## Saturation moment and effective moment

The size of a magnetic moment can be measured in two ways. A strong field at low temperature aligns the moments, and the magnetization levels off at the saturation moment $gS\mu_B$ per ion, where $S$ is the spin, $g$ the g-factor and $\mu_B$ the Bohr magneton. At high temperature, the slope of the inverse susceptibility against temperature gives the effective moment $g\sqrt{S(S+1)}\,\mu_B$. In the vector model drawn here, the first corresponds to the radius of the dashed circle and the second to that of the solid circle.

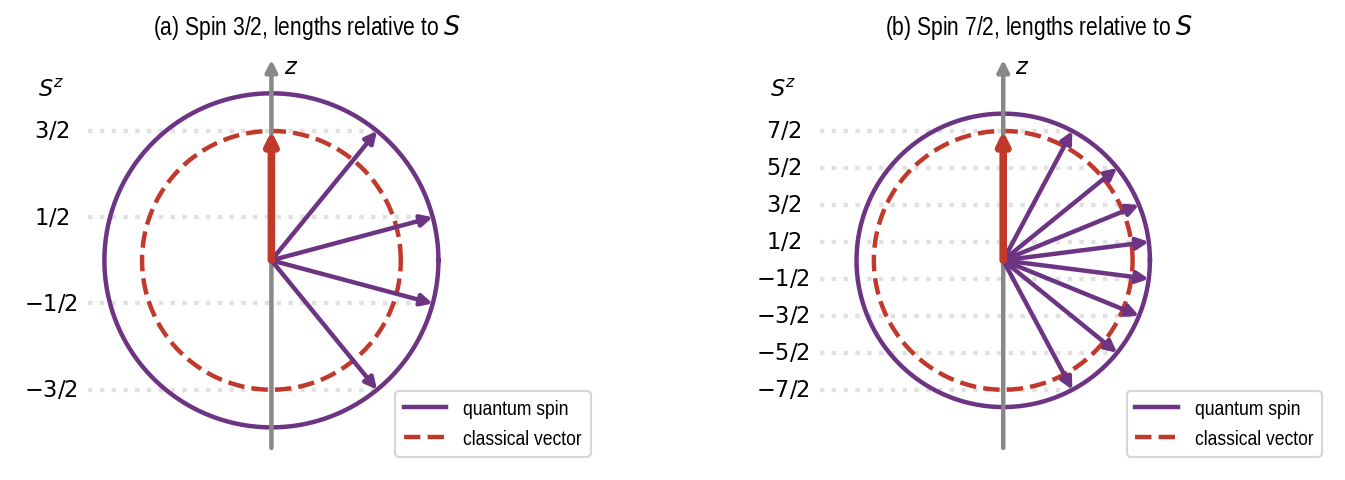

The uppermost purple arrow ends level with the tip of the red one: saturation measures only this greatest projection on $z$. The susceptibility of free spins depends on the mean square projection, which is one third of the squared full length because the three directions are equivalent. A classical vector would give the same moment in both experiments.

Both panels are scaled to the same $S$, so one unit of $S^z$, the spacing of the dotted lines, is shorter in (b). Measured in these spacings, the gap between the circles at the top is nearly the same in both panels. The reason is the identity

$$S(S+1)=\left(S+\tfrac12\right)^2-\tfrac14 .$$

For $g=2$, one spacing is worth $2\mu_B$. The gap read from the figure therefore converts directly into the excess of the effective moment over the saturation moment, an excess that hardly depends on which of the two spins is chosen.

The ratio $r$ of the two moments, by contrast, does depend on the spin, and $g$ cancels from it:

$$r^2=1+\frac1S,\qquad S=\frac{1}{r^2-1}.$$

In (a) the radii give $r\approx1.3$, hence $S\approx1.4$, close to the true 3/2. The method assumes localized moments with the same $S$ and $g$ in both experiments.